# Phonon parameters from the decay of a quadratic H-function

## 1. The discretised scattering operator

Divide the Brillouin zone of a conduction band into cells. Cell $i$ contains a number of states proportional to its weight $g_i>0$, all assigned the energy $E_i$. It holds $n_i$ electrons, counted in units of the initial total. The electron gas is uniform, non-degenerate and free of fields, and the phonons stay in equilibrium at temperature $T$. With $W_{ij}\ge 0$ the constant rate from cell $j$ to cell $i$, the Boltzmann equation becomes

$$\frac{dn_i}{dt}=\sum_j\left(W_{ij}n_j-W_{ji}n_i\right).\tag{1}$$

The equilibrium populations are

$$p_i\equiv n_i^{\rm eq}=\frac{g_i\,e^{-E_i/k_BT}}{Z},\qquad Z=\sum_i g_i\,e^{-E_i/k_BT}.$$

Take one dispersionless phonon mode of energy $\varepsilon$. With $y=e^{-\varepsilon/k_BT}$, its occupation is $N=y/(1-y)$. For two cells with $E_j=E_i+\varepsilon$, the golden rule gives the emission and absorption rates

$$W_{ij}=g_i\,c_{ij}\,(N+1),\qquad W_{ji}=g_j\,c_{ij}\,N.$$

The factor $c_{ij}$ contains the squared matrix element averaged over both cells and is the same in both directions. All other rates are zero.

> **Predict.** Which is larger, the equilibrium flux $W_{ij}p_j$ down in energy or the flux $W_{ji}p_i$ up?

They are equal, because $p_j/p_i=(g_j/g_i)\,y$ and $N/(N+1)=y$. This is detailed balance:

$$K_{ij}\equiv W_{ij}\,p_j=K_{ji}\ge 0.\tag{2}$$

## 2. The quadratic H-theorem

Sum (1) over $i$. Exchanging the labels $i$ and $j$ turns the gain term into the loss term, so the two cancel and $\sum_i n_i=1$ at all times. This step does not use (2).

Now set $h_i=n_i/p_i$. With (2), equation (1) reads

$$\frac{dn_i}{dt}=\sum_j K_{ij}\,(h_j-h_i).$$

Measure the distance from equilibrium by

$$H=\frac12\sum_i\frac{(n_i-p_i)^2}{p_i}.$$

Its derivative is $\sum_i(h_i-1)\,dn_i/dt$, and number conservation removes the term with the 1.

> **Predict.** What results if you average $\sum_{ij}K_{ij}h_i(h_j-h_i)$ with its copy in which $i$ and $j$ are exchanged?

Since $K_{ij}$ is symmetric, the copy is $\sum_{ij}K_{ij}h_j(h_i-h_j)$. The two combine into squares:

$$\boxed{\frac{dH}{dt}=\sum_i\frac{n_i}{n_i^{\rm eq}}\frac{dn_i}{dt}=-\frac12\sum_{i,j}K_{ij}\left(\frac{n_i}{n_i^{\rm eq}}-\frac{n_j}{n_j^{\rm eq}}\right)^2\le 0}\tag{3}$$

The result holds for any number of cells that obey (1) and (2) with $p_i>0$. The sum vanishes if and only if $h_i=h_j$ across every link with $K_{ij}>0$. If the links connect all cells, this means $n_i=p_i$.

## 3. The data

Reduce a full-band solver for phonon scattering in GaN to a model with three cells at energies $0$, $\varepsilon$ and $2\varepsilon$. The assumed weights are $g_1$ = 1, $g_2$ = 2 and $g_3$ = 3, and the temperature is 300 K. Everything inferred below belongs to this model and is not a property of GaN. Here

$$Z=g_1+g_2y+g_3y^2,\qquad (p_1,p_2,p_3)=\frac{(g_1,\;g_2y,\;g_3y^2)}{Z}.$$

Three parameters are hidden: the phonon energy $\varepsilon$ and the spontaneous emission rates $\gamma_1=g_1c_{12}$ and $\gamma_2=g_2c_{23}$.

In run $k$, all electrons start in cell $k$, and the solver reports the initial decay rate $R_k=-d\ln H/dt$ at $t=0$. The following values are made for the exercise and rounded as data are.

| Starting cell $k$ | $R_k$ (ps⁻¹) |
|---|---|
| 1 | 126 |
| 2 | 139 |
| 3 | 166 |

Their errors are independent, each with standard deviation $\sigma$ = 1 ps⁻¹. The temperature and the weights are taken as free of error.

## 4. The inversion

> **Predict.** Which links contribute to (3) at the start of run $k$?

Initially $h_k=1/p_k$ and all other $h_j$ vanish, so the contributing links are those that touch cell $k$. Each appears twice in the double sum, which gives $dH/dt=-\sum_jK_{jk}/p_k^2$. The initial value of $H$ is $(1-p_k)/(2p_k)$. Therefore

$$R_k=\frac{2\sum_jK_{jk}}{p_k(1-p_k)}.\tag{4}$$

The model has two links, with

$$K_{12}=\frac{\gamma_1\,p_2}{1-y},\qquad K_{23}=\frac{\gamma_2\,p_3}{1-y}.\tag{5}$$

> **Predict.** Can you combine the three runs so that both emission rates drop out?

Run 1 involves $K_{12}$, run 3 involves $K_{23}$, and run 2 involves their sum. Hence

$$p_1(1-p_1)R_1+p_3(1-p_3)R_3-p_2(1-p_2)R_2=0.$$

Insert the populations and multiply by $Z^2/y$:

$$Ay^2+By-C=0,\tag{6}$$

$$A=g_2g_3(R_3-R_2),\quad B=g_1g_3(R_1+R_3),\quad C=g_1g_2(R_2-R_1).$$

The data have $R_3>R_2>R_1$, so $A$, $B$ and $C$ are positive. The product of the roots, $-C/A$, is negative, and there is one positive root:

$$y=\frac{S-B}{2A},\qquad S=\sqrt{B^2+4AC}.$$

The data give $y$ = 0.0295, and so $\varepsilon=-k_BT\ln y$ = 91.1 meV. This is below the compiled GaN band gap of 3.44 eV (Wing 2021). One such phonon cannot create an electron–hole pair, consistent with the absence of a source term in (1).

Equations (4) and (5) for runs 1 and 3 now yield

$$\gamma_1=\frac{(1-y)\,g_1(g_2+g_3y)}{2g_2Z}\,R_1,\qquad \gamma_2=\frac{(1-y)(g_1+g_2y)}{2Z}\,R_3.\tag{7}$$

The values are $\gamma_1$ = 60.1 ps⁻¹ and $\gamma_2$ = 80.4 ps⁻¹.

## 5. How the errors carry through

> **Predict.** Each datum has a relative error below one per cent. Is the same true of $y$?

Work to first order in the data errors $\delta R_k$. The derivative of the left side of (6) with respect to $y$ is $2Ay+B=S$. Varying (6) therefore gives $\delta y=\sum_k d_k\,\delta R_k$, with

$$d_1=-\frac{g_1(g_2+g_3y)}{S},\quad d_2=\frac{g_2(g_1+g_3y^2)}{S},\quad d_3=-\frac{g_3y\,(g_1+g_2y)}{S}.$$

These sensitivities are −2.36 fs, 2.26 fs and −0.106 fs. Independent errors add in quadrature, and $\delta\varepsilon=-k_BT\,\delta y/y$, so

$$\sigma_y=\sigma\sqrt{d_1^2+d_2^2+d_3^2},\qquad \sigma_\varepsilon=k_BT\,\frac{\sigma_y}{y}.\tag{8}$$

The relative error of $y$ is 11.1 %.

The amplification comes from a subtraction. As $y\to0$ at fixed emission rates, (4) and (5) send both $R_1$ and $R_2$ to $2\gamma_1$. Equation (6), written as $y=C/(B+Ay)$, extracts $y$ from the difference $R_2-R_1$. That difference has the relative error $\sqrt2\,\sigma/(R_2-R_1)$ = 10.9 %, which accounts for nearly all the error of $y$.

How well do the decay rates tell one phonon energy from another? The plot shows the three $R_k$ from (4) and (5) against $\varepsilon$, with the weights, $T$ = 300 K, $\gamma_1$ = 60.1 ps⁻¹ and $\gamma_2$ = 80.4 ps⁻¹ held fixed, and the data placed at the inferred energy. There $R_2$ exceeds $R_1$ by only 13 ps⁻¹, and at larger $\varepsilon$ both curves flatten towards $2\gamma_1$, so their difference says less and less about the phonon energy.

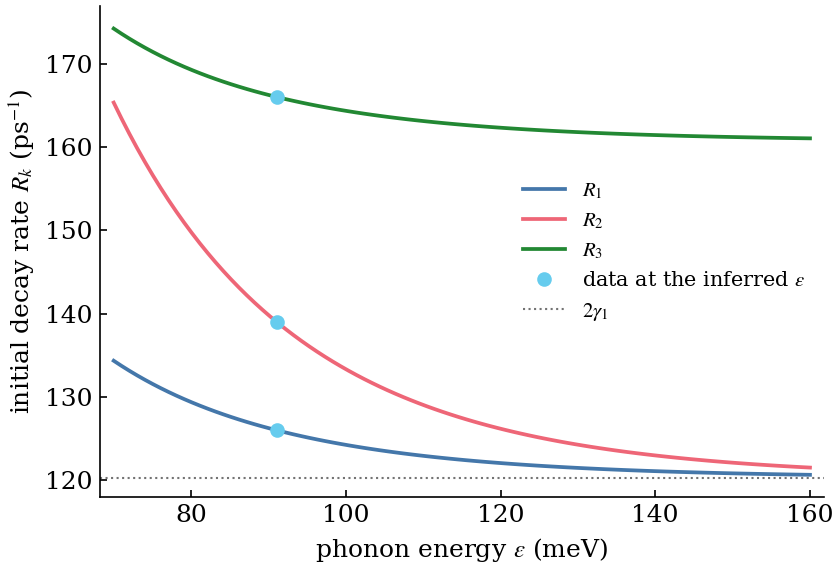

> **Predict.** In (7), $\gamma_1$ depends on $R_1$ and on $y$. May you add these two error contributions in quadrature?

No: $\delta y$ itself contains $\delta R_1$. Logarithmic differentiation of (7) gives

$$\frac{\delta\gamma_1}{\gamma_1}=\frac{\delta R_1}{R_1}+s_1\,\delta y,\qquad \frac{\delta\gamma_2}{\gamma_2}=\frac{\delta R_3}{R_3}+s_2\,\delta y,$$

$$s_1=\frac{g_3}{g_2+g_3y}-\frac1{1-y}-\frac{g_2+2g_3y}{Z},\qquad s_2=\frac{g_2}{g_1+g_2y}-\frac1{1-y}-\frac{g_2+2g_3y}{Z}.$$

Collect the coefficient of each $\delta R_k$ before squaring:

$$\frac{\sigma_{\gamma_1}}{\gamma_1}=\sigma\sqrt{\left(\frac1{R_1}+s_1d_1\right)^2+s_1^2\,(d_2^2+d_3^2)},$$

$$\frac{\sigma_{\gamma_2}}{\gamma_2}=\sigma\sqrt{\left(\frac1{R_3}+s_2d_3\right)^2+s_2^2\,(d_1^2+d_2^2)}.$$

With $s_1$ = −1.64 and $s_2$ = −1.19, the results are:

| Parameter | Value | Standard deviation | Relative error |
|---|---|---|---|
| $\varepsilon$ | 91.1 meV | 2.9 meV | 3.1 % |
| $\gamma_1$ | 60.1 ps⁻¹ | 0.7 ps⁻¹ | 1.2 % |
| $\gamma_2$ | 80.4 ps⁻¹ | 0.6 ps⁻¹ | 0.73 % |

The phonon energy has the largest relative error. It responds to $\delta y/y$, whereas the emission rates respond to $\delta y$ itself.

## 6. A better datum for the phonon energy

> **Predict.** Which further output of the solver would fix $\varepsilon$ without a subtraction?

By (3), the stationary state of the connected cells is $n_i=p_i$. Its population ratio $\rho=p_2/p_1=g_2y/g_1$ is independent of both emission rates, and the present data predict $\rho$ = 0.059 ± 0.007. Inverting this relation gives

$$\varepsilon=k_BT\ln\frac{g_2}{g_1\rho},\qquad \sigma_\varepsilon=k_BT\,\frac{\sigma_\rho}{\rho}.$$

A reading of $\rho$ with a relative error of 1 % would determine $\varepsilon$ to 0.26 meV, which reduces the error obtained from the three decay rates by a factor of 11.